\section*{Thermal-stress limit of an edge-cooled dielectric window}

\subsection*{Model and premises}

A window of radius $a$ and thickness $t\ll a$ closes a 2.45 GHz hydrogen microwave source. It absorbs a uniform power $q$ per unit area. The solid is isotropic and linearly elastic, with constant conductivity $k$, Young's modulus $E$ and expansion coefficient $\alpha$. Its rim is free of mechanical load, and only thermal stress is counted, with tension positive. Coolant at one temperature $T_c$ takes heat from the faces with a combined coefficient $h$ and from the rim with a coefficient $h_r$. With $\theta=T-T_c$ averaged over the thickness, the heat balance is
\begin{equation}
\frac{kt}{r}\frac{d}{dr}\!\left(r\frac{d\theta}{dr}\right)-h\theta+q=0,\qquad
-k\,\theta'(a)=h_r\,\theta(a).
\end{equation}

For the stress, equilibrium requires $\sigma_\theta=(r\sigma_r)'$. Compatibility of the strains, combined with Hooke's law in plane stress, gives $(\sigma_r+\sigma_\theta)'=-E\alpha\theta'$, from which Poisson's ratio has cancelled. Integration with a finite centre stress and $\sigma_r(a)=0$ yields
\begin{equation}
\sigma_r=\frac{E\alpha}{2}\,[M(a)-M(r)],\quad
\sigma_\theta=\frac{E\alpha}{2}\,[M(a)+M(r)-2\theta(r)],\quad
M(r)=\frac{2}{r^2}\int_0^r\theta s\,ds .
\end{equation}
The rim hoop stress is therefore $\sigma=E\alpha[M(a)-\theta(a)]$: it measures how far the mean temperature exceeds the rim temperature.

\subsection*{Dimensional analysis}

The nine quantities $\sigma,E,\alpha,q,k,a,t,h,h_r$ span four dimensions and so form five groups. Linearity makes $\sigma$ proportional to $E\alpha q$, so $E$, $\alpha$ and $q$ have no crossover. In the thin disc, $q$ and $h$ enter only as $q/t$ and $h/t$. What remains is
\begin{equation}
\sigma=\frac{E\alpha q a^2}{kt}\,S(\mu,B),\qquad
\mu=a\sqrt{\frac{h}{kt}},\qquad B=\frac{h_r a}{k}.
\end{equation}

Solving the heat balance with modified Bessel functions $I_n$ gives
\begin{equation}
\theta=\frac{q}{h}\left[1-\frac{I_0(\mu r/a)}{I_0(\mu)+\mu I_1(\mu)/B}\right],\qquad
S=\frac{I_2(\mu)}{\mu^2\,[I_0(\mu)+\mu I_1(\mu)/B]},
\end{equation}
where $I_0-2I_1/\mu=I_2$ was used. Since $\theta$ falls outwards, $\sigma_r\le0$. The $r$-dependent part of $\sigma_\theta$ is a positive multiple of $I_1'(\mu r/a)$, which increases with $r$. The rim hoop stress is thus the largest tension.

Each power-series coefficient of $8I_2/\mu^2$ is at most that of $I_0$, so $S\le1/8$. For an allowed thermal tension $\sigma_{al}$, a sufficient condition for every $h$ and $h_r$ is
\begin{equation}
q\le q_{max}=\frac{8kt\,\sigma_{al}}{E\alpha a^2},\qquad
\pi a^2q_{max}=\frac{8\pi kt\,\sigma_{al}}{E\alpha}.
\end{equation}
The radius cancels from the total power. At $h=0$ the bound is attained: $\theta(0)-\theta(a)=qa^2/(4kt)$ and $\sigma=E\alpha qa^2/(8kt)$. Rim resistance then adds the uniform rise $qa/(2h_rt)$, which causes no stress.

\subsection*{Small and large regimes}

Two expansions supply the corrections. For small $\mu$, $I_0\simeq1+\mu^2/4$, $I_1\simeq(\mu/2)(1+\mu^2/8)$ and $I_2\simeq(\mu^2/8)(1+\mu^2/12)$. For large $\mu$, $I_1/I_0\simeq1-1/(2\mu)$ and $I_2/I_0\simeq1-2/\mu$. A crossover is defined as the point where two leading forms intersect.

\paragraph{Face coefficient $h$.} At fixed $B$,
\begin{equation}
S\simeq\frac18\left[1-\left(\frac16+\frac1{2B}\right)\mu^2\right]\ (\mu\to0),\qquad
S\simeq\frac{B}{\mu^3}\left[1-\frac{B+3/2}{\mu}\right]\ (\mu\to\infty).
\end{equation}
The leading forms meet at $\mu=2B^{1/3}$, or $h_\times=4B^{2/3}kt/a^2$.

\paragraph{Rim coefficient $h_r$.} At fixed $\mu$, put $B_\times=\mu I_1/I_0$. Then
\begin{equation}
S=\frac{I_2}{\mu^2I_0}\,\frac{1}{1+B_\times/B}.
\end{equation}
For large $B$ the last factor is $1-B_\times/B$; for small $B$ it is $(B/B_\times)(1-B/B_\times)$. The crossover is $B=B_\times$. With face cooling present, a poorer rim contact lowers the stress, because more heat leaves through the faces.

\paragraph{Radius $a$.} The ratio $\beta=B/\mu=h_r\sqrt{t/(hk)}$ does not contain $a$. At fixed $\beta$,
\begin{equation}
S\simeq\frac18\left[1-\frac{\mu}{2\beta}\right]\ (a\to0),\qquad
\mu^2S\simeq\frac{\beta}{1+\beta}\left[1-\frac2\mu+\frac{1}{2\mu(1+\beta)}\right]\ (a\to\infty).
\end{equation}
The stress grows as $a^2$ and then saturates at $E\alpha(q/h)\beta/(1+\beta)$. The crossover is $a_\times=\sqrt{8kt\beta/[h(1+\beta)]}$.

\paragraph{Conductivity $k$.} The ratio $\eta=\mu^2/B=ha/(h_rt)$ does not contain $k$. At fixed $\eta$,
\begin{equation}
S\simeq\frac{1}{4(2+\eta)}\left[1-\frac{(8+\eta)\mu^2}{24(2+\eta)}\right]\ (k\to\infty),\qquad
\mu^2S\simeq1-\frac{2+\eta}{\mu}\ (k\to0).
\end{equation}
The stress passes from $E\alpha q/h$ to a $1/k$ decay at $k_\times=ha^2/[4t(2+\eta)]$.

\paragraph{Thickness $t$.} Let the plasma deposit $q_s$ on a face, and let a uniform microwave field of peak amplitude $E_0$ heat the volume. With relative permittivity $\varepsilon_r$, loss tangent $\tan\delta$ and frequency $f$, the time average of loss current times field gives
\begin{equation}
q=q_s+pt,\qquad p=\pi f\varepsilon_0\varepsilon_r\tan\delta\,E_0^2 .
\end{equation}
The thin and thick expansions, the latter still subject to $t\ll a$, are
\begin{align}
\sigma&\simeq\frac{E\alpha q_sh_r\sqrt t}{h^{3/2}\sqrt k}\left[1-\frac{B+3/2}{\mu}\right],\\
\sigma&\simeq\frac{E\alpha a^2}{8k}\left[p+\frac1t\left(q_s-\left(\frac16+\frac1{2B}\right)\frac{ha^2p}{k}\right)\right].
\end{align}
Between them lies the form $E\alpha q_sa^2/(8kt)$ if $t_1\ll t_p$, where $t_1=ha^2/(4kB^{2/3})$ and $t_p=q_s/p$ are its two crossovers.

For $h=0$, the bound on $\sigma$ turns into a minimum thickness,
\begin{equation}
t_{min}=\frac{q_s}{8k\sigma_{al}/(E\alpha a^2)-p},
\end{equation}
provided that the denominator is positive. Otherwise volume heating alone exhausts the allowance, and added thickness does not help.

The condition $t\ll a$ can be made quantitative for face heating at $h=0$. With the opposite face at $z=0$ insulated, the field $q_s[(a^2-r^2)/4+z^2/2]/(kt)$ satisfies Laplace's equation and both face conditions. Its difference across the thickness, divided by its radial difference, is $2t^2/a^2$.

\subsection*{Numbers for the microwave window}

The window has $a=$ 50 mm and $t=$ 6 mm. The following values are assumed for a model solid, so the results are the model's and not those of sapphire: $k=$ 30 W/(m\,K), $E=$ 400 GPa, $\alpha=$ 6 × 10⁻⁶ K$^{-1}$, $\varepsilon_r=$ 10, $\tan\delta=$ 0.001 and $\sigma_{al}=$ 100 MPa. Also assumed are the loads and cooling: $q_s=$ 1 W/cm$^2$, $E_0=$ 500 V/cm, $h=$ 50 W/(m$^2$\,K) and $h_r=$ 2000 W/(m$^2$\,K).

These give $p=$ 1.70 W/cm$^3$, $q=$ 2.02 W/cm$^2$, $\mu=$ 0.833 and $B=$ 3.33. The thickness measure $2t^2/a^2$ is 0.0288.

\begin{center}
\begin{tabular}{lll}
Parameter & Model value & Crossover\\ \hline
$h$ [W/(m$^2$\,K)] & 50 & 643\\
$h_r$ [W/(m$^2$\,K)] & 2000 & 192\\
$a$ [mm] & 50 & 152\\
$k$ [W/(m\,K)] & 30 & 2.36\\
$t$ [mm] & 6 & 0.467 ($t_1$), 5.87 ($t_p$)
\end{tabular}
\end{center}

Without face cooling, the centre is 70.2 K hotter than the rim and the rim tension is 84.3 MPa. With face cooling, the closed form multiplies this tension by $8S=$ 0.818, giving 68.9 MPa; the leading small-$h$ correction gives the factor 0.780. Both tensions are below the allowance.

The sufficient flux limit is $q_{max}=$ 2.40 W/cm$^2$, or 188 W over the window. At the stated $q_s$ and $E_0$, the minimum thickness without face cooling is 4.35 mm.

With face cooling, the rim tension passes through a maximum as the window is made thicker. The figure shows $\sigma$ against $t$ for $h=$ 50 W/(m$^2$\,K) and for $h=0$, with $q_s=$ 1 W/cm$^2$, $E_0=$ 500 V/cm and the other model values held fixed. Without face cooling the tension falls throughout and meets the allowance of 100 MPa at $t_{min}$.

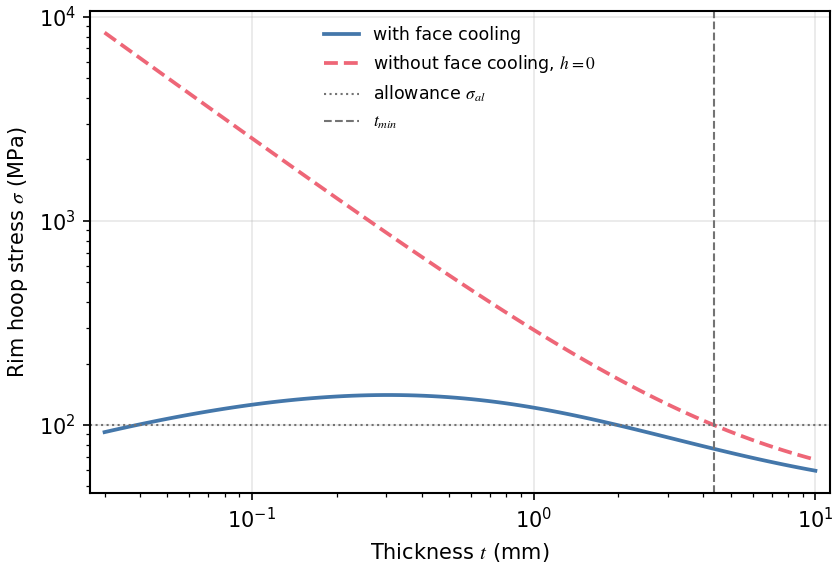

